# Generalised Langevin equation for a Josephson junction shunted by a transmission line

## Problem

A model of an aluminium Josephson junction consists of a capacitance $C$ in parallel with an element that carries the current $I_c\sin\varphi$. The phase $\varphi$ is expressed through the flux $\Phi=(\hbar/2e)\varphi$, with $e>0$ the elementary charge. The junction voltage is then $V=\dot\Phi$, and the potential energy is

$$U(\Phi)=-E_J\cos(2e\Phi/\hbar),\qquad E_J=\frac{\hbar I_c}{2e}.$$

One electrode is joined to the ground conductor of a lossless transmission line. The other is joined through an inductance $L$ to the signal conductor at $z=0$. The line has inductance $\ell$ and capacitance $\kappa$ per unit length and is open at its far end, $z=d$. The circuit parameters are assumed values, so the numerical results belong to the model.

| Assumed parameter | Symbol | Value |
|---|---|---|
| Critical current | $I_c$ | 200 nA |
| Junction capacitance | $C$ | 10 pF |
| Series inductance | $L$ | 5 nH |
| Line inductance per length | $\ell$ | 500 nH/m |
| Line capacitance per length | $\kappa$ | 200 pF/m |
| Line length | $d$ | 1 m |

All variables are classical. There is no bias current and no dissipative element. For $t<0$ the phase is held at $\varphi_0$ = 0.2 rad, corresponding to a flux $\Phi_0$, and the line is in canonical equilibrium at $T$ = 0.3 K in the presence of this fixed flux. At $t=0$ the junction is released with zero voltage, and the circuit evolves in isolation. Angular brackets denote averages over the initial states of the line.

1. Bring the circuit into the form of a particle coupled to harmonic oscillators.
2. Eliminate the oscillators, and find the equation for $\Phi$ and the correlation function of its random force.
3. Find the memory kernel, its decay time and the root-mean-square noise current.
4. With $\sin\varphi$ replaced by $\varphi$, find the frequency and decay rate of the mean phase and its value at $t_1$ = 1 ns. Compare with the limit $L\to0$.
5. For the same linearised junction on an infinite line, find the stationary fluctuations of phase and voltage.

## Result

The flux obeys the generalised Langevin equation

$$C\ddot\Phi=-U'(\Phi)-\int_0^tK(t-s)\,\dot\Phi(s)\,ds+F(t).\tag{1}$$

The random force $F$ is a Gaussian current with

$$\langle F(t)\rangle=0,\qquad\langle F(t)F(t')\rangle=k_BT\,K(t-t').\tag{2}$$

Define the line impedance $Z=\sqrt{\ell/\kappa}$, the wave speed $v=1/\sqrt{\ell\kappa}$, the transit time $t_d=d/v$ and the memory time $\tau=L/Z$. Then

$$K(t)=\frac1L\,e^{-|t|/\tau}\qquad\text{for }|t|<2t_d.\tag{3}$$

Equations (1)–(3) hold for the full cosine potential. The last four rows of the table refer to the linearised junction.

| Quantity | Value |
|---|---|
| Memory time $\tau$ | 100 ps |
| Round-trip time $2t_d$ | 20 ns |
| Root-mean-square noise current | 28.8 nA |
| Oscillation frequency $\Omega/2\pi$ | 1.32 GHz |
| Amplitude decay rate $\Gamma$ | 0.637 ns⁻¹ |
| Mean phase at $t_1$ | −0.0312 rad |
| Stationary root-mean-square phase and voltage | 0.251 rad, 644 nV |

## Solution

### 1. The line as a harmonic bath

Let $\psi(z,t)$ be the flux on the line, so that the voltage is $\partial_t\psi$ and the current towards larger $z$ is $-\partial_z\psi/\ell$. The Lagrangian is

$$\mathcal L=\frac C2\dot\Phi^2-U(\Phi)+\frac\kappa2\int_0^d(\partial_t\psi)^2dz-W,$$

$$W=\frac{[\psi(0)-\Phi]^2}{2L}+\frac1{2\ell}\int_0^d(\partial_z\psi)^2dz.$$

The normal modes $u_j(z)$ of the line at $\Phi=0$ satisfy

$$-u_j''=\ell\kappa\,\omega_j^2u_j,\qquad u_j'(d)=0,\qquad\frac{u_j'(0)}{\ell}=\frac{u_j(0)}{L}.$$

The boundary conditions state that no current leaves the open end and that the current is continuous at $z=0$. The first gives $u_j=\cos[\omega_j(d-z)/v]$. The second becomes $\omega_j\tau\tan(\omega_jt_d)=1$, or

$$\omega_jt_d-\arctan\frac1{\omega_j\tau}=j\pi,\qquad j=0,1,2,\dots\tag{4}$$

By the Sturm–Liouville theorem the modes are complete and orthogonal. Orthogonality defines the masses $m_j$, and an integration by parts gives the second relation below:

$$\kappa\int_0^du_ju_k\,dz=m_j\delta_{jk},\qquad\frac{u_j(0)u_k(0)}L+\frac1\ell\int_0^du_j'u_k'\,dz=m_j\omega_j^2\delta_{jk}.$$

Expand $\psi=\sum_jq_ju_j$, and expand the constant function as $1=\sum_ja_ju_j$. Integrating the mode equation over the line gives $\kappa\omega_j^2\int_0^du_j\,dz=u_j(0)/L$, so that

$$a_j=\frac{c_j}{m_j\omega_j^2},\qquad c_j=\frac{u_j(0)}L.$$

The energy $W$ is a quadratic form in the difference $\psi-\Phi=\sum_j(q_j-a_j\Phi)u_j$, and the modes diagonalise it. With the momenta $Q=C\dot\Phi$ and $p_j=m_j\dot q_j$, the Hamiltonian is

$$H=\frac{Q^2}{2C}+U(\Phi)+\sum_j\left[\frac{p_j^2}{2m_j}+\frac{m_j\omega_j^2}2\left(q_j-\frac{c_j\Phi}{m_j\omega_j^2}\right)^2\right].\tag{5}$$

This is the Zwanzig model, with the flux as coordinate and the capacitance as mass. The $m_j$ are measured in farads and the $c_j$ in inverse henries.

The mode condition gives $\cos^2(\omega_jt_d)=\omega_j^2\tau^2/(1+\omega_j^2\tau^2)$ and $\sin(2\omega_jt_d)=2\omega_j\tau/(1+\omega_j^2\tau^2)$. With $\kappa d=t_d/Z$ it follows that

$$m_j=\frac1{2Z}\left[t_d+\frac{\tau}{1+\omega_j^2\tau^2}\right],\qquad c_j^2=\frac{\omega_j^2}{Z^2(1+\omega_j^2\tau^2)}.\tag{6}$$

### 2. Elimination of the bath

Let $y_j=q_j-a_j\Phi$ be the displacement of oscillator $j$ from its instantaneous equilibrium. Hamilton's equations for (5) are

$$C\ddot\Phi=-U'(\Phi)+\sum_jc_jy_j,\qquad\dot y_j=\frac{p_j}{m_j}-a_j\dot\Phi,\qquad\dot p_j=-m_j\omega_j^2y_j.$$

The sum $\sum_jc_jy_j=[\psi(0)-\Phi]/L$ is the current that flows from the line into the junction. The last two equations combine to $\ddot y_j+\omega_j^2y_j=-a_j\ddot\Phi$, whose solution is

$$y_j(t)=y_j(0)\cos\omega_jt+\frac{p_j(0)}{m_j\omega_j}\sin\omega_jt-a_j\int_0^t\cos[\omega_j(t-s)]\,\dot\Phi(s)\,ds.$$

Differentiation confirms both the equation and the initial slope $\dot y_j(0)=p_j(0)/m_j-a_j\dot\Phi(0)$. Substitution into the equation for $\Phi$ gives (1), with

$$K(t)=\sum_jg_j\cos\omega_jt,\qquad g_j=\frac{c_j^2}{m_j\omega_j^2},\tag{7}$$

$$F(t)=\sum_jc_j\left[y_j(0)\cos\omega_jt+\frac{p_j(0)}{m_j\omega_j}\sin\omega_jt\right].\tag{8}$$

The initial distribution is proportional to $e^{-H/k_BT}$ at fixed $\Phi=\Phi_0$. By (5), the $y_j(0)$ and $p_j(0)$ are independent Gaussian variables of zero mean, with

$$\langle y_j(0)^2\rangle=\frac{k_BT}{m_j\omega_j^2},\qquad\langle p_j(0)^2\rangle=m_jk_BT.$$

The force (8) is linear in them, so it is Gaussian with zero mean. Its covariance is

$$\langle F(t)F(t')\rangle=k_BT\sum_jg_j\left(\cos\omega_jt\cos\omega_jt'+\sin\omega_jt\sin\omega_jt'\right)=k_BT\,K(t-t'),$$

which proves (2). The kernel has the unit H⁻¹, so $k_BTK$ has the unit J/H = A².

The preparation enters through $\langle y_j(0)\rangle=0$. A line equilibrated at $\Phi=0$, with the flux then stepped to $\Phi_0$, would have $\langle y_j(0)\rangle=-a_j\Phi_0$ and hence $\langle F(t)\rangle=-K(t)\Phi_0$.

### 3. The memory kernel

Define the spectral density for $\omega>0$ by

$$J(\omega)=\frac\pi2\sum_j\frac{c_j^2}{m_j\omega_j}\,\delta(\omega-\omega_j),\qquad\text{so that}\qquad K(t)=\frac2\pi\int_0^\infty\frac{J(\omega)}\omega\cos\omega t\,d\omega.$$

Equation (6) gives the weights, and differentiation of (4) gives the density of modes:

$$g_j=\frac{2}{Z\,[t_d(1+\omega_j^2\tau^2)+\tau]},\qquad\frac{dj}{d\omega}=\frac{t_d(1+\omega^2\tau^2)+\tau}{\pi(1+\omega^2\tau^2)}.$$

For $d\to\infty$ at fixed $t$ the sum over modes becomes an integral, and $J=(\pi/2)\,\omega\,g\,dj/d\omega$. The length cancels from the product:

$$J(\omega)=\frac{\omega}{Z(1+\omega^2\tau^2)},\qquad K(t)=\frac1{\pi Z}\int_{-\infty}^\infty\frac{e^{i\omega|t|}\,d\omega}{1+\omega^2\tau^2}=\frac{e^{-|t|/\tau}}{Z\tau}.$$

The last step takes the residue at $\omega=i/\tau$. Since $Z\tau=L$, this is (3) for an infinite line.

For a finite line, consider the auxiliary motion in which the line starts at rest with $\psi=0$ and the flux is held at $\Phi_0$. Then $y_j(0)=-a_j\Phi_0$ and $p_j(0)=0$, so the current into the line is

$$I(t)=\frac{\Phi_0-\psi(0,t)}L=-\sum_jc_jy_j(t)=K(t)\,\Phi_0.$$

Until the reflection from the open end returns at $t=2t_d$, the field at $z=0$ is an outgoing wave $\psi=f(t-z/v)$, for which $\partial_t\psi=ZI$. Therefore $L\dot I=-ZI$ with $I(0)=\Phi_0/L$, and $I=(\Phi_0/L)e^{-t/\tau}$. The kernel (7) is even in $t$, so (3) follows. During $0\le t<2t_d$ the finite and the infinite line thus give the same kernel and the same Gaussian noise, and the junction has the same statistics on both.

The numbers are:

- $Z=\sqrt{\ell/\kappa}$ = [(500 nH/m)/(200 pF/m)]$^{1/2}$ = 50 Ω.
- $v=1/\sqrt{\ell\kappa}$ = 1.00 × 10⁸ m/s, so $2t_d$ = 2(1 m)/$v$ = 20 ns.
- $\tau=L/Z$ = (5 nH)/(50 Ω) = 100 ps.
- $\langle F^2\rangle^{1/2}=\sqrt{k_BT/L}$ = [(4.14 × 10⁻²⁴ J)/(5 nH)]$^{1/2}$ = 28.8 nA.

### 4. Relaxation of the mean phase

Linearisation gives $U'=\Phi/L_J$. The Josephson inductance $L_J$, the plasma frequency $\omega_p$ and the damping constant $\gamma$ are

- $L_J=(\hbar/2e)/I_c$ = (3.29 × 10⁻¹⁶ V s)/(200 nA) = 1.65 nH,
- $\omega_p=(L_JC)^{-1/2}$ = [(1.65 nH)(10 pF)]$^{-1/2}$ = 7.80 ns⁻¹,
- $\gamma=1/(ZC)$ = 1/[(50 Ω)(10 pF)] = 2 ns⁻¹.

Take the kernel of the infinite line, which yields the motion on the finite line for $t<2t_d$. Its Laplace transform is $\tilde K(s)=1/[Z(1+s\tau)]$, where $s$ now denotes the Laplace variable. Averaging (1) removes $F$, and the transform $\tilde\Phi$ of $\langle\Phi\rangle$ satisfies

$$C(s^2\tilde\Phi-s\Phi_0)+\frac{\tilde\Phi}{L_J}+\tilde K\,(s\tilde\Phi-\Phi_0)=0.$$

Hence

$$\tilde\Phi=\Phi_0\,\frac{s(1+s\tau)+\gamma}{P(s)},\qquad P(s)=(s^2+\omega_p^2)(1+s\tau)+\gamma s.\tag{9}$$

Since $P(0)>0$ and $P(-1/\tau)<0$, there is a real root $s=-\lambda$ with $0<\lambda<1/\tau$. Write $P=\tau(s+\lambda)[(s+\Gamma)^2+\Omega^2]$. Comparison of the coefficients of $s^2$ and $s^0$ gives

$$\Gamma=\frac12\left(\frac1\tau-\lambda\right)>0,\qquad\Omega^2=\frac{\omega_p^2}{\tau\lambda}-\Gamma^2.$$

With $x=\lambda/\omega_p$ the root condition reads $(x^2+1)(1-\omega_p\tau x)=(\gamma/\omega_p)x$. For $\omega_p\tau$ = 0.7796 and $\gamma/\omega_p$ = 0.2566, its numerical solution is $x$ = 1.119. Thus $\lambda$ = 8.725 ns⁻¹, $\Gamma$ = 0.637 ns⁻¹ and $\Omega$ = 8.321 ns⁻¹.

Because $\Omega$ is real, the inverse transform of (9) has the form

$$\frac{\langle\varphi(t)\rangle}{\varphi_0}=Ae^{-\lambda t}+e^{-\Gamma t}\left[(1-A)\cos\Omega t+B\sin\Omega t\right].\tag{10}$$

The residue at $s=-\lambda$ fixes $A$, and the vanishing initial voltage fixes $B$:

$$A=\frac{\gamma-\lambda(1-\lambda\tau)}{\tau[(\lambda-\Gamma)^2+\Omega^2]},\qquad B=\frac{\lambda A+\Gamma(1-A)}\Omega.$$

Their values are $A$ = 0.0659 and $B$ = 0.141. The time $t_1$ = 1 ns lies before the return of the reflection, and (10) gives $\langle\varphi(t_1)\rangle$ = −0.0312 rad.

For $L\to0$ at fixed $Z$, the kernel narrows while $\int_0^\infty K\,dt=1/Z$ stays fixed. The memory term in (1) becomes $\dot\Phi/Z$, the current through a resistor $Z$, and $P$ becomes $s^2+\gamma s+\omega_p^2$. In this limit $\Gamma=\gamma/2$ and $\Omega=(\omega_p^2-\gamma^2/4)^{1/2}$.

| Case | $\Omega/2\pi$ (GHz) | $\Gamma$ (ns⁻¹) |
|---|---|---|
| $L$ = 5 nH | 1.324 | 0.637 |
| $L\to0$ | 1.230 | 1 |

For the assumed parameters, memory reduces the decay rate to 0.637 of its memoryless value. It also raises the frequency above $\omega_p/2\pi$ = 1.241 GHz, whereas memoryless friction lowers it.

The time $t$ since release runs in the figure over the first few oscillations, well before the reflection returns. The mean phase (10) for $L$ = 5 nH is compared with the limit $L\to0$, both for $\varphi_0$ = 0.2 rad and $Z$ = 50 Ω. With memory the oscillation dies away more slowly, and its maxima come progressively earlier than those of the memoryless motion.

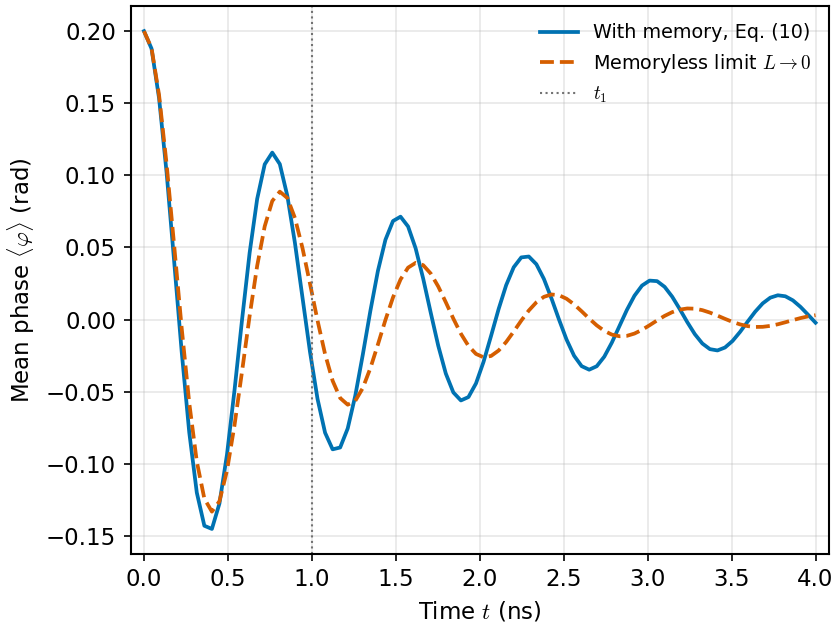

### 5. Stationary fluctuations

On the infinite line the initial conditions decay, because all roots of $P$ have negative real parts. For a time dependence $e^{-i\omega t}$, the kernel defines the admittance of the shunt,

$$Y(\omega)=\int_0^\infty K(t)e^{i\omega t}dt=\frac1{Z-i\omega L}.$$

By (2), the two-sided noise spectrum is

$$S(\omega)=\int_{-\infty}^\infty\langle F(t)F(0)\rangle e^{i\omega t}dt=2k_BT\,\mathrm{Re}\,Y(\omega).$$

The linearised equation (1) gives $\Phi_\omega=\chi(\omega)F_\omega$, with

$$\chi(\omega)=\frac1{L_J^{-1}-C\omega^2-i\omega Y(\omega)},\qquad\mathrm{Im}\,\chi=\omega\,|\chi|^2\,\mathrm{Re}\,Y.$$

Integrating $S|\chi|^2$ and $\omega^2S|\chi|^2$ with the measure $d\omega/2\pi$ yields

$$\langle\Phi^2\rangle=\frac{k_BT}\pi\int_{-\infty}^\infty\frac{\mathrm{Im}\,\chi}\omega\,d\omega,\qquad\langle V^2\rangle=\frac{k_BT}\pi\int_{-\infty}^\infty\omega\,\mathrm{Im}\,\chi\,d\omega.$$

The function $\chi=(1-i\omega\tau)/[CP(-i\omega)]$ is analytic in the upper half-plane and vanishes at infinity. It therefore obeys the Kramers–Kronig relation, which on the imaginary axis reads

$$\chi(is)=\frac1\pi\int_{-\infty}^\infty\frac{\omega\,\mathrm{Im}\,\chi(\omega)}{\omega^2+s^2}\,d\omega,\qquad s>0.$$

The limit $s\to0$ gives $\langle\Phi^2\rangle=k_BT\chi(0)=k_BTL_J$. For $s\to\infty$, $s^2\chi(is)\to1/C$, which gives $\langle V^2\rangle=k_BT/C$. Since $L_J=(\hbar/2e)^2/E_J$, the results are

- $\langle\varphi^2\rangle^{1/2}=\sqrt{k_BT/E_J}$ = [(4.14 × 10⁻²⁴ J)/(6.58 × 10⁻²³ J)]$^{1/2}$ = 0.251 rad,
- $\langle V^2\rangle^{1/2}=\sqrt{k_BT/C}$ = [(4.14 × 10⁻²⁴ J)/(10 pF)]$^{1/2}$ = 644 nV.

These are the equipartition values of the linearised junction. The shunt parameters $Z$ and $L$ set the rates in (10), and they cancel from the stationary variances because, by (2), one kernel governs both friction and noise.